# How do the attraction integrals of a Gaussian nucleus respond when I change the setup?

## Question

I am computing nuclear-attraction integrals for hydrogen-like Bi$^{82+}$, $Z=$ 83, with a nonrelativistic Hamiltonian. My model nucleus is a fixed Gaussian charge cloud with an assumed rms radius $r_{\rm rms}=$ 5.5 fm. On it sits a normalised s Gaussian with exponent $a=$ 1.0 × 10⁸ bohr$^{-2}$.

Call its diagonal attraction integral $U$, the point-nucleus value $U_0$, and the finite-size shift $\Delta U=U-U_0$. What happens to $U$ and $\Delta U$ if I make these changes, one at a time?

1. Enlarge the nuclear radius by 10 %.
2. Double the exponent.
3. Move the function 5 fm off the nucleus.
4. Replace the s function by an $\ell=1$ function with the same exponent.
5. Lower $Z$ by one.

Can I predict the shift from the contact formula $\frac{2\pi}{3}Zr_{\rm rms}^2\rho(0)$, where $\rho(0)$ is the electron density at the nuclear centre?

## Answer

The contact formula requires an electron cloud much wider than the nucleus, and your two clouds have comparable widths. I derive the integral for arbitrary widths, extract a rule for estimates, and check each estimate by calculation. I use atomic units, and all numbers belong to your model.

### The integral

Take the nuclear charge density, centred at $\mathbf C$, to be

$$Z\left(\frac{\eta}{\pi}\right)^{3/2}e^{-\eta r_C^2},\qquad \eta=\frac{3}{2r_{\rm rms}^2}.$$

Two unnormalised s Gaussians at $\mathbf A$ and $\mathbf B$ multiply to

$$e^{-ar_A^2}e^{-br_B^2}=K_{AB}\,e^{-pr_P^2},$$

with $p=a+b$, $\mathbf P=(a\mathbf A+b\mathbf B)/p$ and $K_{AB}=e^{-ab|\mathbf A-\mathbf B|^2/p}$. This cloud integrates to $K_{AB}(\pi/p)^{3/2}$.

A unit Gaussian charge of exponent $p$ has the Fourier transform $e^{-k^2/4p}$. Two unit charges of exponents $p$ and $\eta$, a distance $R=|\mathbf P-\mathbf C|$ apart, therefore have the Coulomb energy

$$\frac{2}{\pi}\int_0^\infty e^{-k^2/4\alpha}\,\frac{\sin kR}{kR}\,dk=2\sqrt{\frac{\alpha}{\pi}}\,F_0(\alpha R^2),\qquad \alpha=\frac{p\eta}{p+\eta}.$$

Here $F_0(T)=\int_0^1e^{-T\xi^2}d\xi$ is the Boys function; it appears on writing $\sin kR/kR=\int_0^1\cos(kR\xi)\,d\xi$ and integrating over $k$ first. Multiplying by $-Z$ and by the integral of the cloud gives

$$\boxed{V=-Z\,\frac{2\pi}{p}\,K_{AB}\sqrt{\frac{\eta}{p+\eta}}\;F_0(\alpha R^2)}\tag{1}$$

The point nucleus is the limit $\eta\to\infty$, where $\alpha\to p$.

For higher angular momentum, expand the product as $\sum E_{tuv}\,\partial_{P_x}^t\partial_{P_y}^u\partial_{P_z}^v e^{-pr_P^2}$, with $K_{AB}$ included in the coefficients. Taking the derivatives outside the integral gives

$$V=-Z\,\frac{2\pi}{p}\sqrt{\frac{\eta}{p+\eta}}\sum_{tuv}E_{tuv}R_{tuv},\qquad R_{tuv}=\partial_{P_x}^t\partial_{P_y}^u\partial_{P_z}^vF_0(\alpha R^2).\tag{2}$$

Thus $\alpha$ replaces $p$ in $R_{tuv}$, while the $E_{tuv}$, which describe the basis functions, keep $p$.

### Your starting point

For a normalised diagonal element, $p=2a$ and (1) becomes

$$U=-2Z\sqrt{\frac{\alpha}{\pi}}\,F_0(\alpha R^2)=-\frac{2Z}{\sqrt\pi}\int_0^{\sqrt\alpha}e^{-\xi^2R^2}d\xi.\tag{3}$$

Put $R=0$, $\lambda=p/\eta$ and $\sigma=\sqrt{1+\lambda}$. Then $U_0=-2Z\sqrt{p/\pi}$ and $U=U_0/\sigma$. With $\rho(0)=(p/\pi)^{3/2}$, the shift is

$$\Delta U=|U_0|\left(1-\frac1\sigma\right)=\frac{2\pi}{3}Zr_{\rm rms}^2\,\rho(0)\cdot\frac{2}{\sigma(1+\sigma)}.\tag{4}$$

For $\lambda\ll1$ the last factor tends to one, leaving the contact formula and the relative shift $p/(2\eta)$.

You have $\eta=$ 1.39 × 10⁸ bohr$^{-2}$ and $\lambda=$ 1.44. Hence $U_0=$ −1.32 × 10⁶ hartree, $U=$ −8.48 × 10⁵ hartree and $\Delta U=$ 4.77 × 10⁵ hartree. The contact formula overestimates this shift by a factor of 2.00.

### A rule for estimates

Let $L^2$ be the mean square distance between the electron and the nuclear charge. For the centred s function,

$$L^2=\frac{3}{2p}+r_{\rm rms}^2=\frac{3}{2\alpha},\qquad |U|=\sqrt{\frac6\pi}\,\frac ZL.$$

The nucleus supplies the share $w=\lambda/(1+\lambda)=$ 0.590 of $L^2$, and the electron supplies $1-w$. To first order in a change $\delta L^2$,

$$\frac{\delta|U|}{|U|}\approx-\frac{\delta L^2}{2L^2}.\tag{5}$$

Changes 3 and 4 also alter the geometry, so there I take (5) as a trial estimate.

### 1. A larger nucleus

**Reasoning.** Scaling the radius by $f>1$ raises $L^2$ by the fraction $w(f^2-1)$, so $|U|$ should fall by about 6.2 %. Since $U_0$ stays fixed, $\Delta U$ gains what $|U|$ loses, about 11 % of its own value.

**Calculation.** Replacing $\lambda$ by $f^2\lambda$ in (4), $|U|$ falls by 5.67 % and $\Delta U$ rises by 10.1 %. The contact formula would give a rise of 21 %. The local power law is

$$\frac{d\ln\Delta U}{d\ln r_{\rm rms}}=\frac{1+\sigma}{\sigma^2},$$

which tends to 2 for $\lambda\to0$ and equals 1.05 in your case.

### 2. A doubled exponent

**Reasoning.** The electron's part of $L^2$ halves, so $|U|$ should rise by about $(1-w)/4$, or 10 %. The point value grows by $\sqrt2$ and the contact formula by $2^{3/2}$. In (4), $1-1/\sigma$ increases with $p$ and $2/[\sigma(1+\sigma)]$ decreases, so $\Delta U$ must grow by a factor between those two.

**Calculation.** The magnitude $|U|$ is multiplied by $\sqrt{2(1+\lambda)/(1+2\lambda)}$, a rise of 12.1 %, and $\Delta U$ by 1.93.

For $p\to\infty$, $\alpha$ tends to $\eta$. While $U_0$ diverges, $U$ saturates at $-2Z\sqrt{\eta/\pi}=$ −1.10 × 10⁶ hartree, the potential energy at the nuclear centre.

### 3. An off-centre function

**Reasoning.** A displacement adds $R^2$ to $L^2$, so $|U|$ should fall by about $\alpha R^2/3$, or 24 %. Subtracting the point-nucleus version of (3) gives

$$\Delta U(R)=\frac{2Z}{\sqrt\pi}\int_{\sqrt\alpha}^{\sqrt p}e^{-\xi^2R^2}d\xi.$$

The shift therefore stays positive and decreases with $R$. Bounding the integrand by its end values puts $\Delta U(R)/\Delta U(0)$ between $e^{-pR^2}=$ 0.168 and $e^{-\alpha R^2}=$ 0.481.

**Calculation.** With $\alpha R^2=$ 0.732, the Boys function is 0.801, so $|U|$ falls by 19.9 %. The shift drops to 0.309 of its centred value.

### 4. An $\ell=1$ function

**Reasoning.** The function $ze^{-ar^2}$ has the normalised density $2pz^2(p/\pi)^{3/2}e^{-pr^2}$, whose mean square radius is $5/(2p)$ instead of $3/(2p)$. Rule (5) predicts that $|U|$ falls by $(1-w)/3$, or 13.7 %. For a point nucleus, $w=0$, it predicts the larger loss of one third, so $\Delta U$ should shrink. The contact formula gives zero, because $\rho(0)=0$.

**Calculation.** With $z$ measured from $\mathbf P$,

$$z^2e^{-pr_P^2}=\left(\frac1{2p}+\frac1{4p^2}\,\partial_{P_z}^2\right)e^{-pr_P^2}.$$

At $R=0$, $R_{000}=1$ and $R_{002}=-2\alpha/3$, so (2) gives

$$U_{\ell=1}=U\left(1-\frac{\alpha}{3p}\right).$$

Since $\alpha/p=1-w$, this coincides with the estimate. Subtracting the point value $\frac23U_0$ leaves

$$\Delta U_{\ell=1}=|U_0|\,\frac{(\sigma-1)^2(2\sigma+1)}{3\sigma^3}.$$

For small $\lambda$ this starts at $|U_0|\lambda^2/4$, one order beyond the contact term. At your exponent it is still 0.317 of the s shift.

Over what range of exponents can you trust the contact formula? The plot shows the shifts of the centred s and $\ell=1$ functions against $a$ at fixed $r_{\rm rms}=$ 5.5 fm, both divided by the point-nucleus magnitude $|U_0|$ of the s function at the same exponent. For $\lambda\ll1$ the s shift follows the contact line $\lambda/2$ and the $\ell=1$ shift is far smaller, but your exponent lies in the crossover, beyond which the exact curves level off towards $1$ and $\frac23$ while the contact line keeps rising.

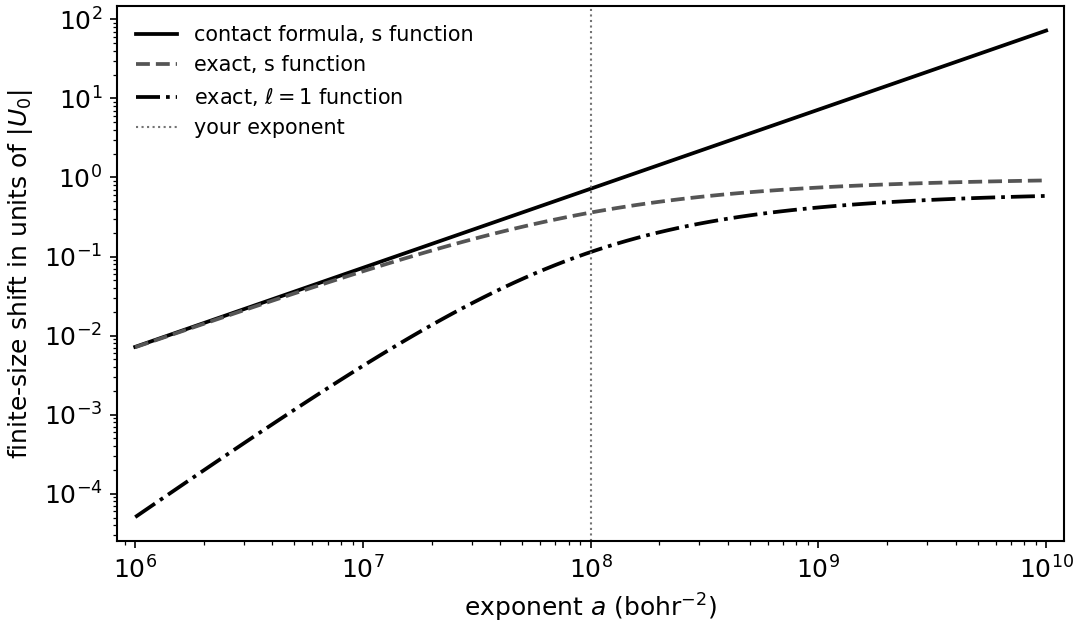

### 5. One unit less nuclear charge

**Reasoning.** At fixed radius and exponent, (1) is proportional to $Z$, so $|U|$ and $\Delta U$ both fall by 1.20 %.

The response differs if the exponent follows the size of the ion. A single s Gaussian on a point nucleus has the energy $\frac32a-2Z\sqrt{2a/\pi}$, which is lowest at $a=8Z^2/(9\pi)$. For bismuth this gives $a=$ 1950 bohr$^{-2}$ and $\lambda=$ 2.81 × 10⁻⁵, so the contact formula applies. Then $|U|\propto Z\sqrt p\propto Z^2$ and $\Delta U\propto Zp^{3/2}\propto Z^4$, predicting falls of about 2.41 % and 4.82 %.

**Calculation.** At this exponent (4) gives $\Delta U=$ 0.0821 hartree, the first-order finite-size energy shift of the one-Gaussian model of Bi$^{82+}$. Lowering $Z$ by one and readjusting the exponent, at the same nuclear radius, reduces $|U|$ by 2.40 % and $\Delta U$ by 4.73 %.